# Eigenvalues from a response curve

A model crystal has one target site and one broad-band site per cell, half a cell apart. Its two hybridized bands are separated by a gap, and the lower one is full. The projector form of constrained RPA removes the target–target part $P_t$ from the static independent-particle response $P$, leaving $P_r$. The curves show the response to a wave $e^{iqx}$ of equal amplitude on both kinds of site.

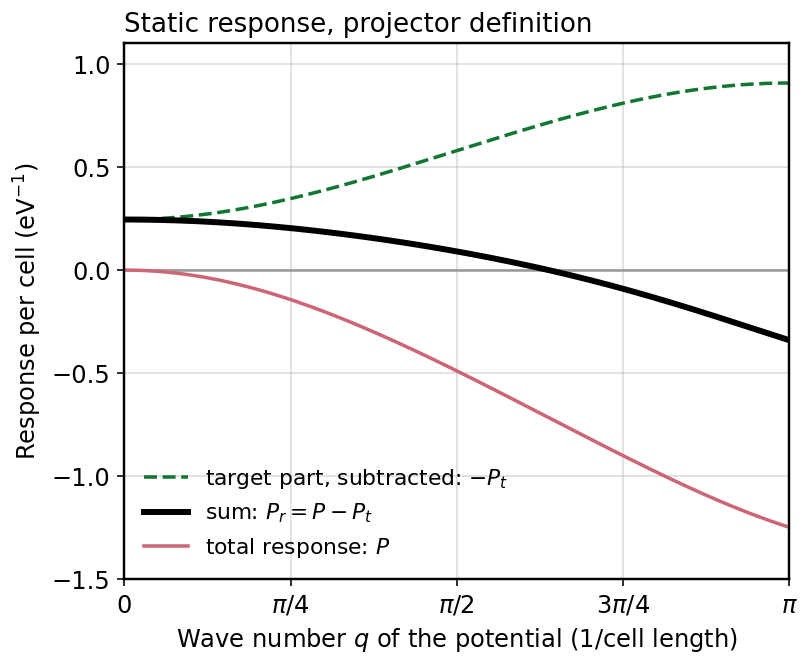

## Exercise

With the phases $e^{iqx}$ absorbed into the basis (target, broad), inversion symmetry makes the block at each $q$ real:

$$P_r(q)=\begin{pmatrix}0&b\\ b&c\end{pmatrix},\qquad c<0.$$

Each curve is the sum of all elements of its block.

1. Find both eigenvalues of $P_r$ at $q=0$, and the amplitude ratio, broad to target, of the potential belonging to the larger one.
2. Find the signs of both eigenvalues where the black curve crosses zero.

## Solution

**1.** At the left edge the salmon curve is zero. Since $P$ has no positive eigenvalue, a vector with zero expectation value must be a null vector: $P(1,1)^T=0$. Both rows of $P$ therefore sum to zero. Call the height of the green curve there $D=-P_t$. The first row gives $b=D$, the second $c=-D$, so

$$\lambda^2+D\lambda-D^2=0,\qquad \lambda=\frac{-1\pm\sqrt5}{2}\,D.$$

Reading $D\approx0.25\ \mathrm{eV}^{-1}$ gives $\lambda\approx0.15$ and $-0.40\ \mathrm{eV}^{-1}$. The first row of the eigenvalue equation gives the amplitude ratio $\lambda/D=0.62$ for the positive one. For a fixed sum of squared amplitudes, the response at $q=0$ is thus most positive when the potential is weaker on the broad-band sites, whose own response $c$ is negative.

**2.** At the crossing $2b+c=0$, so $b=-c/2>0$. The determinant is $-b^2<0$: one eigenvalue is positive, the other negative. Explicitly, $\lambda=(-1\pm\sqrt2)\,b$.

The black curve tests a single direction in a two-dimensional space. Its zero marks where the equal-amplitude wave stops detecting the wrong sign; a wave with less weight on the broad-band sites still finds it.